MOMENTUM-SPACE FORMS OF SLATER AND GAUSSIAN s FUNCTIONS

1. Conventions and result

Atomic units: ħ = mₑ = e = 4πε₀ = 1. Lengths are in bohr, momenta in ħ/bohr, energies in hartree. The letters r and p denote vectors in dot products, vector sums and volume elements, and their lengths elsewhere. Cartesian components are xⱼ and pⱼ, with j = 1, 2, 3.

The two basis functions are centred at the origin and have real exponents ζ > 0 and a > 0:

ψ_S(r) = (ζ³/π)^(1/2) exp(−ζr),   ψ_G(r) = (2a/π)^(3/4) exp(−ar²).   (1)

Two standard integrals are used, for m = 0, 1, 2, …:

∫₀^∞ r^m exp(−βr) dr = m!/β^(m+1),   Re β > 0,   (2)

∫₀^∞ r^(2m) exp(−br²) dr = Γ(m + 1/2)/[2b^(m+1/2)],   b > 0.   (3)

They show that both functions are normalised. The integral of ψ_S² is 4π(ζ³/π)·2/(2ζ)³ = 1. That of ψ_G² is (2a/π)^(3/2)·(π/2a)^(3/2) = 1.

The momentum-space function is the Fourier transform with the symmetric prefactor:

φ(p) = (2π)^(−3/2) ∫ exp(−ip·r) ψ(r) d³r.   (4)

The momentum density is n = |φ|². The Compton profile is defined as the distribution of one momentum component, p₃ = q:

J(q) = ∫∫ n(p₁, p₂, q) dp₁ dp₂.   (5)

Both n and J refer to one electron, and q runs from −∞ to ∞.

To be derived, for the Slater function:

φ_S(p) = 2√2 ζ^(5/2)/[π(p² + ζ²)²],   (6)

n_S(p) → 8ζ⁵/(π²p⁸) as p → ∞,   (7)

J_S(q) = 8ζ⁵/[3π(q² + ζ²)³].   (8)

For the Gaussian:

φ_G(p) = (2πa)^(−3/4) exp[−p²/(4a)],   (9)

J_G(q) = (2πa)^(−1/2) exp[−q²/(2a)].   (10)

2. Route A: direct integration

Plan: reduce (4) to a radial integral, evaluate it, then integrate the density over a plane.

Angular integral

Put the polar axis along p. For a spherical ψ the angles appear in the plane wave alone:

2π ∫₀^π exp(−ipr cos θ) sin θ dθ = 4π sin(pr)/(pr).

Insert this in (4) and use 4π(2π)^(−3/2) = (2/π)^(1/2):

φ(p) = (2/π)^(1/2) (1/p) ∫₀^∞ r ψ(r) sin(pr) dr.   (11)

So a real spherical ψ has a real spherical φ. The value at p = 0 is the limit of (11).

Slater function

Write sin(pr) = Im exp(ipr). Apply (2) with m = 1 and β = ζ − ip:

∫₀^∞ r exp(−ζr) sin(pr) dr = Im (ζ − ip)⁻² = Im (ζ + ip)²/(p² + ζ²)² = 2ζp/(p² + ζ²)².

The factor p cancels the 1/p in (11):

φ_S = (2/π)^(1/2) (ζ³/π)^(1/2) · 2ζ/(p² + ζ²)² = 2√2 ζ^(5/2)/[π(p² + ζ²)²].

This is (6). Its square is

n_S = 8ζ⁵/[π²(p² + ζ²)⁴].   (12)

Gaussian

Expand the sine in its power series. The absolute values of the terms sum to r exp(−ar²) sinh(pr), which is integrable, so the series may be integrated term by term. By (3),

∫₀^∞ r exp(−ar²) sin(pr) dr = Σₘ (−1)^m p^(2m+1) Γ(m + 3/2)/[2a^(m+3/2) (2m + 1)!],

with m running from 0 to ∞. Repeated use of Γ(x + 1) = xΓ(x), starting from Γ(1/2) = √π, gives

Γ(m + 3/2) = √π (2m + 1)!/[2^(2m+1) m!].

The factorials (2m + 1)! cancel and an exponential series remains:

[√π p/(4a^(3/2))] Σₘ [−p²/(4a)]^m/m! = [√π p/(4a^(3/2))] exp[−p²/(4a)].

In (11) the constants combine to

(2/π)^(1/2) (2a/π)^(3/4) √π/(4a^(3/2)) = (2πa)^(−3/4).

This gives (9). Its square is

n_G = (2πa)^(−3/2) exp[−p²/(2a)].   (13)

Compton profiles

Use polar coordinates in the plane p₃ = q, with radius ρ. Then p² = ρ² + q², and ρ dρ = p dp at fixed q. The smallest p in the plane is |q|. For a spherical density, (5) becomes

J(q) = 2π ∫ n p dp, with p from |q| to ∞.   (14)

Set t = p². Then J = π ∫ n dt, with t from q² to ∞. From (12),

J_S = (8ζ⁵/π) ∫ (t + ζ²)⁻⁴ dt = 8ζ⁵/[3π(q² + ζ²)³].

From (13),

J_G = π(2πa)^(−3/2) · 2a exp[−q²/(2a)] = (2πa)^(−1/2) exp[−q²/(2a)].

These are (8) and (10).

The tail and its source

The limit (7) can be read from (12). Its source follows from (11). Put u = rψ. Assume that ψ is finite at the origin, that u has four continuous derivatives on r ≥ 0, and that u and these derivatives are integrable and vanish at infinity. Two integrations by parts give

∫₀^∞ u sin(pr) dr = u(0)/p − p⁻² ∫₀^∞ u″ sin(pr) dr.

Apply the same step to u″:

∫₀^∞ u sin(pr) dr = u(0)/p − u″(0)/p³ + p⁻⁴ ∫₀^∞ u⁗ sin(pr) dr.

The last integral is bounded by ∫|u⁗| dr, whatever p is. Since ψ is finite at the origin, u(0) = 0 and u″(0) = 2ψ′(0), where the prime is the radial derivative. Hence

φ(p) = −2(2/π)^(1/2) ψ′(0)/p⁴ + O(p⁻⁵),   p⁸n → (8/π) ψ′(0)².   (15)

The coefficient of the p⁻⁸ tail is set by the radial slope at the centre, that is, by the cusp. The Slater function has ψ′(0) = −ζ(ζ³/π)^(1/2), and (15) returns 8ζ⁵/π², as in (7). The Gaussian has ψ′(0) = 0 and no such tail.

3. Route B: differential equations and overlap integrals

Plan: find a differential equation for ψ, transform the equation and solve it in momentum space. Then obtain J from a two-centre overlap in position space, without using the form of φ. No result of Route A enters.

Transformation rules

Let g be an integrable function, transformed as in (4). Two rules hold.

Multiplication: if xⱼg is integrable, differentiation under the integral shows that xⱼ acts on the transform as i ∂/∂pⱼ. The transform then has a continuous derivative.

Differentiation: if ∂g/∂xⱼ, taken as a distribution, is an integrable function, integration by parts shows that ∂/∂xⱼ acts on the transform as multiplication by ipⱼ. Under the same condition on ∇²g, the Laplacian acts as −p².

Parseval's theorem is also used: for square-integrable functions, (4) preserves scalar products. In particular ∫ n d³p = 1.

Gaussian

Differentiate ψ_G once:

∂ψ_G/∂xⱼ + 2a xⱼ ψ_G = 0.

Transform and divide by i:

pⱼ φ_G + 2a ∂φ_G/∂pⱼ = 0.   (16)

Equation (16) says that the product exp[p²/(4a)] φ_G has zero gradient throughout momentum space. It is therefore a constant C_G, and φ_G = C_G exp[−p²/(4a)].

Parseval's theorem fixes the modulus. The norm is a product of three equal Cartesian integrals, each (2πa)^(1/2) by (3):

1 = |C_G|² (2πa)^(3/2).

The phase follows from (4) at p = 0: a positive ψ has φ(0) > 0. So C_G = (2πa)^(−3/4), which is (9).

Slater function

For r > 0,

∂ψ_S/∂xⱼ = −ζ(xⱼ/r) ψ_S,   ∇²ψ_S = ψ_S″ + (2/r)ψ_S′ = (ζ² − 2ζ/r) ψ_S.

The gradient is bounded, so its flux through a sphere of radius ε about the origin vanishes as ε². The Laplacian therefore contains no delta function. The singularity 1/r is integrable in three dimensions, so the transformation rules apply.

The factor 1/r has to be removed before those rules give a differential equation. Define

f = (ζ² − ∇²)ψ_S = (2ζ/r) ψ_S.

Multiply by xⱼ. The right side becomes 2ζ(xⱼ/r)ψ_S, which is −2 times the first derivative:

xⱼ (ζ² − ∇²)ψ_S = −2 ∂ψ_S/∂xⱼ.   (17)

All coefficients are now polynomials. The transform of f is (p² + ζ²)φ_S, so (17) becomes

i ∂[(p² + ζ²)φ_S]/∂pⱼ = −2i pⱼ φ_S.

Expand the derivative and divide by i:

(p² + ζ²) ∂φ_S/∂pⱼ + 4pⱼ φ_S = 0.   (18)

After multiplication by p² + ζ², the left side is the derivative of (p² + ζ²)²φ_S. That product has zero gradient, so

φ_S = C_S/(p² + ζ²)².

Normalise with the substitution p = ζ tan θ:

1 = 4π|C_S|² ∫₀^∞ p²(p² + ζ²)⁻⁴ dp = 4π|C_S|² ζ⁻⁵ ∫₀^(π/2) sin²θ cos⁴θ dθ.

The angular integrand is cos⁴θ − cos⁶θ, and the Wallis integrals give 3π/16 − 5π/32 = π/32. Thus |C_S|² = 8ζ⁵/π². Again φ(0) > 0, so C_S = 2√2 ζ^(5/2)/π. This is (6), and p⁸n_S → C_S² is (7).

The Compton profile as a transformed overlap

Let e₃ be the unit vector along the third axis. For real ψ, define the overlap with a copy displaced by s:

W(s) = ∫ ψ(r) ψ(r + s e₃) d³r.

A shift of the integration variable shows that W is even in s. By (4), the displaced copy has the transform exp(ip₃s) φ. Parseval's theorem and definition (5) then give

W(s) = ∫ n exp(ip₃s) d³p = ∫ J(q) exp(iqs) dq.   (19)

If W is integrable, Fourier inversion gives

J(q) = (1/π) ∫₀^∞ W(s) cos(qs) ds.   (20)

It remains to compute W in position space. Call the distances from the two centres r₁ and r₂, and take s > 0.

Gaussian overlap

Measure r from the midpoint of the centres. Then r₁² + r₂² = 2r² + s²/2. The product of the two functions is ψ_G(r)² exp(−as²/2), so

W_G(s) = exp(−as²/2).   (21)

Differentiate (20) with respect to q. Use sW_G = −(1/a) dW_G/ds and integrate by parts; the boundary terms vanish:

dJ_G/dq = −(1/π) ∫₀^∞ s W_G sin(qs) ds = −(q/a) J_G.

Hence J_G = J_G(0) exp[−q²/(2a)]. By (20) and (3), J_G(0) = (1/2π)(2π/a)^(1/2) = (2πa)^(−1/2). This is (10).

Slater overlap

Use prolate spheroidal coordinates: λ = (r₁ + r₂)/s from 1 to ∞, μ = (r₁ − r₂)/s from −1 to 1, and the azimuth χ from 0 to 2π. The volume element is (s/2)³(λ² − μ²) dλ dμ dχ.

Put w = ζs. The product of the two functions is (ζ³/π) exp(−wλ). Integrate over χ and μ:

W_S = (w³/4) ∫₁^∞ (2λ² − 2/3) exp(−wλ) dλ.

The integral of exp(−wλ) is exp(−w)/w. That of λ² exp(−wλ) is exp(−w)(1/w + 2/w² + 2/w³). Collecting terms,

W_S = (1 + w + w²/3) exp(−w).   (22)

Insert (22) in (20). Put v = q/ζ, write cos(vw) = Re exp(ivw), and apply (2) with β = 1 − iv:

J_S = [1/(πζ)] Re [1/β + 1/β² + 2/(3β³)].

With D = 1 + v², the real parts are

Re 1/β = 1/D,   Re 1/β² = (1 − v²)/D²,   Re 1/β³ = (1 − 3v²)/D³.

Over the common denominator D³ the numerator is

(1 + v²)² + (1 − v⁴) + (2/3)(1 − 3v²) = 8/3.

The terms in v² and v⁴ cancel. Therefore

J_S = 8/[3πζ(1 + v²)³] = 8ζ⁵/[3π(q² + ζ²)³].

This is (8).

4. What each route assumes

Common premises

• The functions (1), with real positive exponents, and the definitions (4) and (5). No Hamiltonian enters either route, so the results hold for any such exponent, however it is chosen.

• A single centre at the origin. Moving the centre to the point R multiplies φ by exp(−ip·R), by (4), and leaves n and J unchanged.

Route A

• Spherical symmetry, used twice: that of ψ in (11), and that of n in (14).

• Absolute convergence, which allows the angular integral to be done first and the Gaussian series to be integrated term by term.

• For the tail law (15), a spherical ψ that is finite at the origin, with the smoothness and decay of rψ stated in the derivation.

• No normalisation in momentum space. The prefactors come from the integrals themselves, so ∫ J dq = 1 is a check on them. With q = ζ tan θ, the integral of J_S is 8/(3π) times the integral of cos⁴θ from −π/2 to π/2, which is 3π/8. The integral of J_G is 1 by (3).

Route B

• A linear differential equation for ψ with polynomial coefficients, whose transform is of first order in ∂/∂pⱼ. Each of (16) and (18) leaves one free constant. The spherical symmetry of φ comes out of the solution.

• Integrability of ψ, xⱼψ and ∂ψ/∂xⱼ, and for the Slater function also of f and xⱼf, with no delta function at the origin.

• Parseval's theorem for the modulus of the constant, and positivity of ψ for its phase. Here the norm of φ is an input.

• For (20), a real square-integrable ψ with an integrable overlap W. Spherical symmetry is not needed: (20) gives the profile along whichever axis carries the displacement.

Route A obtains J from φ. Route B obtains φ and J separately, so the agreement of the two routes tests each of them.

5. Consequences for a basis set

Kinetic energy. For both profiles q²J is integrable, so (19) may be differentiated twice at s = 0:

∫ q² J dq = −W″(0).

From (22), W_S = 1 − ζ²s²/6 + …, and from (21), W_G = 1 − as²/2 + …. A spherical density has ⟨p²⟩ = 3⟨p₃²⟩. The kinetic energy per electron, T = ⟨p²⟩/2, is therefore

T_S = ζ²/2,   T_G = 3a/2.   (23)

Higher moments. For m ≥ 0, ⟨p^m⟩ = 4π ∫₀^∞ p^(m+2) n dp. By (7) the Slater integrand falls as p^(m−6). The moment is finite for m < 5 and diverges for m ≥ 5. By (13) every such moment of the Gaussian is finite.

Contractions. The transform is linear. By (9), a finite sum of s Gaussians with largest exponent a_max has |φ| ≤ K exp[−p²/(4a_max)] for some constant K. Then p⁸n → 0. No finite contraction reproduces the tail (7).

6. Example: a model H⁻ ion in LiH

Premises. Two electrons of opposite spin occupy one orbital ψ_S about a fixed proton. The state is a single determinant, so the ion has momentum density 2n and profile 2J. The orbitals of neighbouring ions are left out, and the crystal is represented by a quadratic well for each electron.

LiH has the rock-salt structure (as listed by van Setten 2007). The cubic symmetry of the site makes a quadratic well isotropic, of the form kr²/2. Take an assumed force constant k = 0.02 hartree/bohr². The numbers below belong to this model.

Exponent. By (2), ⟨1/r⟩ = ζ and ⟨r²⟩ = 3/ζ². By Gauss's law, the repulsive potential energy of one electron in the cloud of the other is

V(r) = [1 − (1 + ζr) exp(−2ζr)]/r.

Its average over ψ_S², again by (2), is 5ζ/8. Add the kinetic energy from (23), the nuclear attraction, the repulsion and the well:

E(ζ) = ζ² − 2ζ + 5ζ/8 + 3k/ζ².

For k ≥ 0 this function is convex on ζ > 0. Its single minimum satisfies

2ζ − 11/8 = 6k/ζ³.   (24)

Without the well, ζ = 11/16. For k > 0 the right side is positive, so ζ is larger. With the assumed k the root is ζ = 0.803 bohr⁻¹.

Profile. By (8), the peak height of the ion's profile is 2J_S(0) = 16/(3πζ). The half width at half maximum is ζ(2^(1/3) − 1)^(1/2). The well lowers the peak by 14.4 % and raises the half width from 0.351 to 0.410 ħ/bohr. The area stays 2.

Gaussian of equal kinetic energy. By (23), T_G = T_S requires a = ζ²/3, here 0.215 bohr⁻². The two profiles then have the same area and the same second moment. The table gives 2J in bohr/ħ, from (8) and (10), with q in ħ/bohr.

q | Slater, no well | Slater, in the well | Gaussian, a = ζ²/3, in the well
0 | 2.47 | 2.11 | 1.72
1/2 | 0.691 | 0.791 | 0.962
1 | 0.0816 | 0.127 | 0.168
2 | 0.00291 | 0.00566 | 1.57 × 10⁻⁴
3 | 3.07 × 10⁻⁴ | 6.33 × 10⁻⁴ | 1.41 × 10⁻⁹

Crossings. With a = ζ²/3 and y = q²/ζ², the logarithm of the ratio of (8) to (10) depends on y alone:

L(y) = ln(J_S/J_G) = ln[(8/(3π))(2π/3)^(1/2)] − 3 ln(1 + y) + 3y/2.

Its second derivative, 3/(1 + y)², is positive, so L has at most two zeros. Now L(0) = 0.206 is positive, L(1) = −0.374 is negative, and L → ∞ as y → ∞. There are thus two zeros, at |q|/ζ = 0.401 and 1.47, for any ζ.

For the ion in the well they lie at |q| = 0.322 and 1.18 ħ/bohr. The Gaussian profile is the higher one between these momenta. The Slater profile is the higher one near the peak, by a factor 1.23 at q = 0, and beyond the second crossing, where the ratio J_S/J_G grows without bound.

The plot below shows the three profiles 2J of the table on a logarithmic scale: the Slater profile without the well (ζ = 0.688 bohr⁻¹), that in the well (ζ = 0.803 bohr⁻¹), and the Gaussian with the same kinetic energy as the latter (a = 0.215 bohr⁻²). The well lowers the Slater peak and moves weight to larger momenta. The Gaussian starts below the Slater profile in the well, rises above it at q = 0.322 ħ/bohr, and falls ever further below it beyond q = 1.18 ħ/bohr.

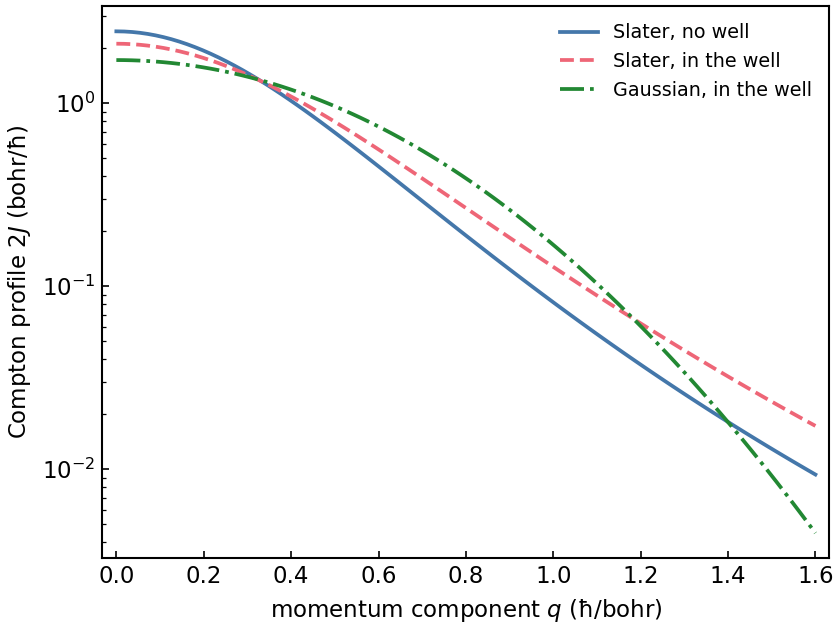

